Einstein formula for Gaussian equilibrium fluctuations

The curvature of the entropy at its maximum fixes the size of equilibrium fluctuations. We derive this relation for any number of variables, apply it to the temperature and volume of a fluid cell, and evaluate it for a model of CO₂ near its critical point.

1. Premises and conventions

Throughout, k is Boltzmann's constant, ⟨…⟩ is the equilibrium average, and repeated indices are summed from 1 to n.

P1. The macrostates of an isolated system are labelled by n real variables a = (a₁, …, aₙ), each measured from its value at the maximum of the entropy S. We write ΔS(a) = S(a) − S(0).

P2. All accessible microstates are equally probable, and the entropy is defined by Boltzmann's relation: the number of microstates in the element dⁿa is proportional to exp(S/k) dⁿa. The probability density is therefore

W(a) = A exp(ΔS/k),   (1)

where A is a normalisation constant.

P3 (Gaussian approximation). S is smooth, so its first derivatives vanish at the maximum. We keep its expansion through second order,

ΔS = −½ gᵢⱼ aᵢ aⱼ,   gᵢⱼ = −∂²S/∂aᵢ∂aⱼ at a = 0,   (2)

and let each variable run over the whole real axis. The matrix g is symmetric because mixed derivatives commute. We require it to be positive definite.

2. The normalised distribution

An orthogonal transformation diagonalises g, with eigenvalues λ₁, …, λₙ that are all positive. Its Jacobian has modulus 1, so the integral of exp(ΔS/k) splits into n factors of the form

∫ exp(−λz²/(2k)) dz = √(2πk/λ).

The product of the eigenvalues is det g. Hence

W(a) = √[det g/(2πk)ⁿ] exp(−gᵢⱼ aᵢ aⱼ/(2k)).   (3)

Since W(−a) = W(a), every mean ⟨aᵢ⟩ vanishes, and the second moments are the covariances.

3. Forces and second moments

Define the thermodynamic force conjugate to aᵢ as the entropy gradient,

Xᵢ = ∂ΔS/∂aᵢ = −gᵢⱼ aⱼ.   (4)

With this sign convention ΔS = ½ aᵢXᵢ. Differentiating (1) gives XⱼW = k ∂W/∂aⱼ, so an integration by parts in aⱼ yields

⟨aᵢXⱼ⟩ = k ∫ aᵢ (∂W/∂aⱼ) dⁿa = −k ∫ (∂aᵢ/∂aⱼ) W dⁿa.

The boundary term vanishes because a positive definite g makes W decay as a Gaussian in every direction. With ∂aᵢ/∂aⱼ = δᵢⱼ and W normalised,

⟨aᵢXⱼ⟩ = −k δᵢⱼ.   (5)

Each variable is thus anticorrelated with its own force and uncorrelated with the other forces. Inserting (4) into (5) gives ⟨aᵢaᵣ⟩ gᵣⱼ = k δᵢⱼ. Multiplying from the right by the inverse of g gives the Einstein formula,

⟨aᵢaⱼ⟩ = k (g⁻¹)ᵢⱼ.   (6)

Equations (4) and (5) also give the covariances of the forces: ⟨XᵢXⱼ⟩ = −gᵢᵣ⟨aᵣXⱼ⟩ = k gᵢⱼ.

An invertible linear change of variables has a constant Jacobian, which is absorbed in A, and it turns (2) into another positive definite quadratic form. Equations (5) and (6) therefore hold in the new variables as well, with g read off from the new form.

4. A fluid cell with fixed particle number

P4. The isolated system consists of a cell with a fixed number N of particles and a reservoir whose temperature T₀ and pressure p₀ stay constant. The two exchange energy and volume. Their energies, volumes and entropies add, with no surface term.

P5. The cell is homogeneous, and its entropy is the equilibrium function S₁(U, V) of its instantaneous energy U and volume V. Its temperature and pressure are defined by

1/T = ∂S₁/∂U,   p/T = ∂S₁/∂V.

A temperature fluctuation thus means the change in the function T(U, V) caused by fluctuations of U and V.

Take a = (ΔU, ΔV), the deviations from the equilibrium values U₀ and V₀. The reservoir gains energy −ΔU and volume −ΔV, so the total entropy changes by

ΔS = ΔS₁ − (ΔU + p₀ΔV)/T₀.   (7)

Differentiation gives the forces

X_U = 1/T − 1/T₀,   X_V = p/T − p₀/T₀.

Both vanish at the maximum, where T = T₀ and p = p₀. To linearise them we use four coefficients, all evaluated at equilibrium and at fixed N:

C_V = (∂U/∂T)_V,   κ_T = −(1/V)(∂V/∂p)_T,
γ = (∂p/∂T)_V,   ℓ = (∂U/∂V)_T.

Here C_V is the heat capacity of the whole cell and κ_T is the isothermal compressibility. From dU = T dS₁ − p dV and the Maxwell relation (∂S₁/∂V)_T = (∂p/∂T)_V it follows that ℓ = T₀γ − p₀. To first order in ΔT = T − T₀ and ΔV,

ΔU = C_V ΔT + ℓ ΔV,   Δp = γ ΔT − ΔV/(V₀κ_T).   (8)

The forces become

X_U = −ΔT/T₀²,
X_V = Δp/T₀ − p₀ΔT/T₀² = ℓ ΔT/T₀² − ΔV/(T₀V₀κ_T).   (9)

Now insert (8) and (9) into ΔS = ½(ΔU X_U + ΔV X_V). The product ΔU X_U contains the cross term −ℓ ΔT ΔV/T₀², and ΔV X_V contains the same term with the opposite sign. They cancel, leaving

ΔS = −C_V (ΔT)²/(2T₀²) − (ΔV)²/(2T₀V₀κ_T).   (10)

By (8), the change from (ΔU, ΔV) to (ΔT, ΔV) is linear, with the constant Jacobian C_V, so Section 3 applies. In the new variables g is diagonal, with entries C_V/T₀² and 1/(T₀V₀κ_T). It is positive definite when C_V and κ_T are positive and finite. Equation (6) then gives

⟨(ΔT)²⟩ = kT₀²/C_V,
⟨(ΔV)²⟩ = kT₀V₀κ_T,
⟨ΔT ΔV⟩ = 0.   (11)

These results hold under P1 to P5. Because (10) is a sum of a temperature term and a volume term, W factorises, and ΔT and ΔV are statistically independent. At a given temperature and pressure, C_V and V₀ are proportional to N, so both relative root-mean-square (rms) fluctuations scale as 1/√N.

Energy and volume, in contrast, are correlated whenever ℓ ≠ 0. Combining (8) with (11),

⟨ΔU ΔV⟩ = ℓ kT₀V₀κ_T,   ⟨(ΔU)²⟩ = kT₀²C_V + ℓ² kT₀V₀κ_T.

5. Illustration: a model of CO₂ at 305 K

We represent CO₂ by a van der Waals fluid with an assumed critical temperature T_c = 304 K, an assumed critical pressure p_c = 7.4 MPa and an assumed constant heat capacity C_V = Nck with c = 3.5. All numbers below belong to this model.

With u = U/N and v = V/N, an attraction constant α and an excluded volume b, the model is defined by

S₁ = Nk [ln(v − b) + c ln(u + α/v)] + constant.   (12)

The definitions in P5 give

u = ckT − α/v,   p = kT/(v − b) − α/v².

At the critical point the first and second derivatives of p with respect to v at fixed T vanish. This gives v_c = 3b, kT_c = 8α/(27b) and p_c = α/(27b²), and hence v_c = 3kT_c/(8p_c).

Let t = (T₀ − T_c)/T_c > 0. We choose the reservoir pressure p₀ = p_c(1 + 4t), which puts the equilibrium state at v = v_c. There

1/κ_T = v_c [kT₀/(v_c − b)² − 2α/v_c³] = 6p_c t.

With V₀ = Nv_c, equation (11) becomes

⟨(ΔT)²⟩ = T₀²/(Nc),   σ² ≡ ⟨(ΔV)²⟩/V₀² = 4(1 + t)/(9tN).   (13)

Take T₀ = 305 K and let V₀ be the volume of a cube of edge 100 nm. Then:

Reduced distance from the critical temperature: t = 0.00329
Reservoir pressure: p₀ = 7.50 MPa
Number of particles: N = 4.70 × 10⁶
Compressibility: κ_T = 6.85 MPa⁻¹
Rms temperature fluctuation: 0.0752 K
Rms relative volume fluctuation: σ = 0.537 %

An ideal gas has κ_T = V₀/(NkT₀), so its relative volume variance is 1/N. The model's relative variance is larger than that of an ideal gas with the same N by the factor 4(1 + t)/(9t) = 136. Its temperature variance contains no κ_T and stays finite as t → 0.

The model also lets us test P3. Put x = ΔV/V₀ and y = ΔT/T₀, and insert (12) into (7) without expanding:

ΔS/k = Nc [ln(1 + y) − y] − Nψ(x),

ψ(x) = −ln(1 + 3x/2) + [9x/(1 + x) + 3(1 + 4t)x]/[8(1 + t)].

The Jacobian from (U, V) to (T, V) is the constant Nck, so this distribution factorises too. The temperature factor is a gamma distribution in 1 + y, which gives ⟨y²⟩ = (Nc + 2)/(Nc)². This exceeds the Gaussian value by the fraction 2/(Nc) = 1.2 × 10⁻⁷.

The volume factor is exp(−Nψ), and the Taylor series of ψ is

ψ = [9/(8(1 + t))] [t x² − t x³ + (1 + 9t)x⁴/8 + …].

Its quadratic term reproduces σ² in (13). At x = σ the cubic term has, relative to the quadratic term, the magnitude σ. The quartic term has the relative magnitude

(1 + 9t)σ²/(8t) = N*/N,   N* = (1 + t)(1 + 9t)/(18t²).

Both terms are small when σ ≪ 1 and N ≫ N*, so the cell size needed for P3 grows as 1/t² on approaching the critical point. For our cell N* = 5300 and N*/N = 0.0011. Numerical integration with the unexpanded weight exp(−Nψ) over |x| ≤ 12σ gives a value of ⟨x²⟩ that lies 0.63 % below the Gaussian result (13).

The plot below shows the rms relative volume fluctuation against t at fixed N = 4.70 × 10⁶ and with p₀ = p_c(1 + 4t), from (13) and from numerical integration with the unexpanded weight. The two curves agree at our cell's t = 0.00329 and separate around t = 1.1 × 10⁻⁴, where N* = N. Closer to the critical point the Gaussian result diverges as 1/√t, whereas the unexpanded result levels off near 2.0 %.

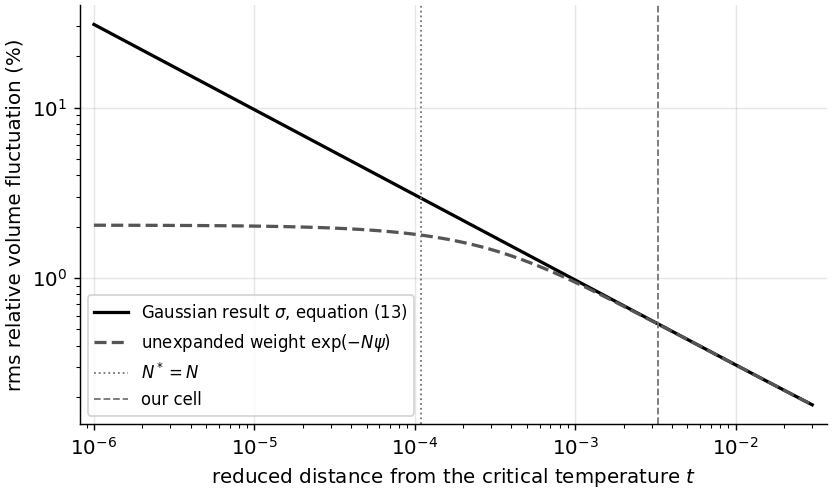

